Dear colleague,

In the model below, where inertialess particles are attracted and supplied to the whole surface of a charged wafer, the collection rate is independent of the flow when the particles do not diffuse. Here is what Brownian motion adds.

Take inertialess point particles of charge $q>0$ and mobility $Z$ in a steady incompressible gas flow $\mathbf u$ that vanishes on solid surfaces. Omit gravity, polarisation forces and the particles' own field, and give the gas the permittivity $\varepsilon_0$. The velocity $\mathbf v=\mathbf u+Z\mathbf E$ is then divergence-free, and the steady concentration obeys
\begin{equation}
\mathbf v\cdot\nabla n=D\nabla^2 n,\qquad D=\frac{Zk_BT}{q},
\end{equation}
with $D$ from Einstein's relation at temperature $T$.

The assumption of no diffusion enters when we set $D=0$: then $n$ keeps its inlet value $n_0$ along each trajectory. Let an isolated wafer carry charge $Q<0$, with inward normal field $E>0$ everywhere and every surface point fed from the inlet. The local flux and, by Gauss's law, the total rate are
\begin{equation}
j_0=n_0ZE,\qquad J_0=\oint j_0\,dS=\frac{n_0Z|Q|}{\varepsilon_0}.
\end{equation}
No step required a conductor, so $j_0$ applies equally to your polymer carrier wall.

Now keep $D$, and let the wall be a perfect sink, $n=0$. Model it as the plane $z=0$, with a uniform normal field driving particles towards it at speed $V=ZE$. For $z>0$ take the stagnation flow $u_x=2axz$, $u_z=-az^2$, with $a\ge0$, which is incompressible and satisfies no slip. A profile $n(z)$ tending to $n_0$ far away obeys
\begin{equation}
Dn''+(V+az^2)\,n'=0,\qquad
n'(z)=n'(0)\exp\left(-\frac{Vz+az^3/3}{D}\right).
\end{equation}
The flux into the wall is $j=Dn'(0)$. Impose $\int_0^\infty n'\,dz=n_0$ and put $z=\ell s$, with $\ell=D/V=k_BT/(qE)$:
\begin{equation}\label{eq:flux}
\frac{j}{j_0}=\frac1{I(\kappa)},\qquad
I(\kappa)=\int_0^\infty e^{-s-\kappa s^3/3}\,ds,\qquad
\kappa=\frac{a\ell^2}{V}.
\end{equation}
In still gas $I=1$: diffusion depletes a layer of thickness $\ell$ and leaves the flux unchanged. With flow, $I<1$ and the flux rises.

For $y\ge0$ we have $1-y\le e^{-y}\le1-y+y^2/2$. Setting $y=\kappa s^3/3$ and using $\int_0^\infty s^me^{-s}\,ds=m!$ gives
\begin{equation}
1-2\kappa\le I\le1-2\kappa+40\kappa^2 .
\end{equation}
Hence, for $\kappa\ll1$,
\begin{equation}
\frac{j}{j_0}=1+2\kappa+O(\kappa^2),\qquad
\kappa=\frac{aD^2}{V^3}=\frac{a\,(k_BT)^2}{q^2ZE^3}.
\end{equation}
To this order $j=n_0(V+2a\ell^2)$: the drift is supplemented by the inward gas speed $az^2$, averaged with the weight $e^{-z/\ell}/\ell$. Because that speed starts as $z^2$, the first correction is quadratic in $D$.

Treat your doubly charged alumina particles as spheres with $q=2e$ and diameter $d=200$~nm. Stokes drag with slip factor $C$ and viscosity $\eta$ gives $Z=qC/(3\pi\eta d)$. I assume the model parameters $C=1.9$, $\eta=1.8 \times 10^{-5}$~Pa\,s, $T=295$~K, $a=10$~mm$^{-1}$\,s$^{-1}$ and $E=5000$~V/m, so the following numbers belong to this model.

The drift speed is $V=0.0897$~mm/s, and the depleted layer has $\ell=2.54$~$\mu$m. The first correction is $2\kappa=0.144$\,\%, while numerical integration of Eq.~\eqref{eq:flux} gives an excess over $j_0$ of $0.142$\,\%. At an assumed weaker field of $1000$~V/m, the first correction is $18.0$\,\% and overestimates the integrated excess of $10.3$\,\%.

At the stronger field, then, you can use $j_0$ for this wall with a diffusion error below one per cent. That error carries the dependence on the flow: to leading order it doubles when the flow coefficient $a$ doubles, and falls eightfold when the field doubles.

How weak can the field become before the diffusion error exceeds one per cent? The plot shows the integrated excess $j/j_0-1$ and the first correction $2\kappa\propto E^{-3}$ against $E$, for the same particles and gas with $d=200$~nm, $T=295$~K and $a=10$~mm$^{-1}$\,s$^{-1}$. The curves merge at strong fields and both stay below one per cent above about $2.6$~kV/m, while at weaker fields the first correction increasingly overestimates the excess.

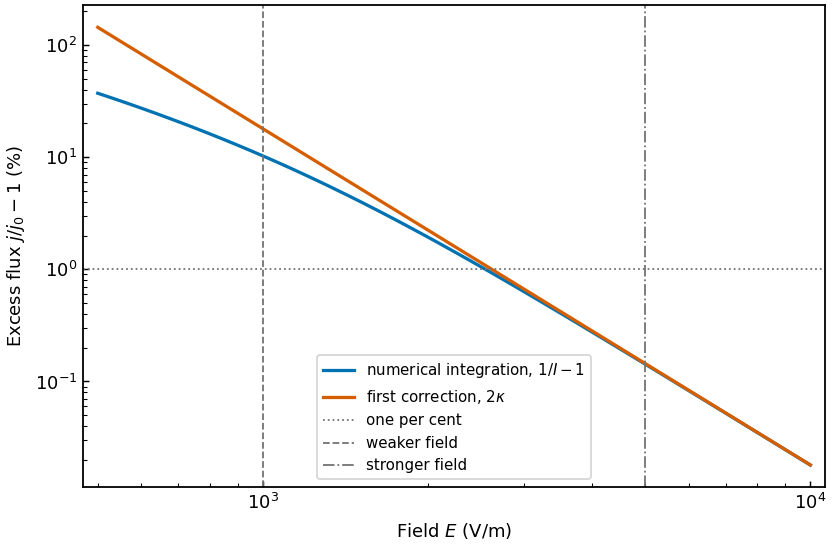

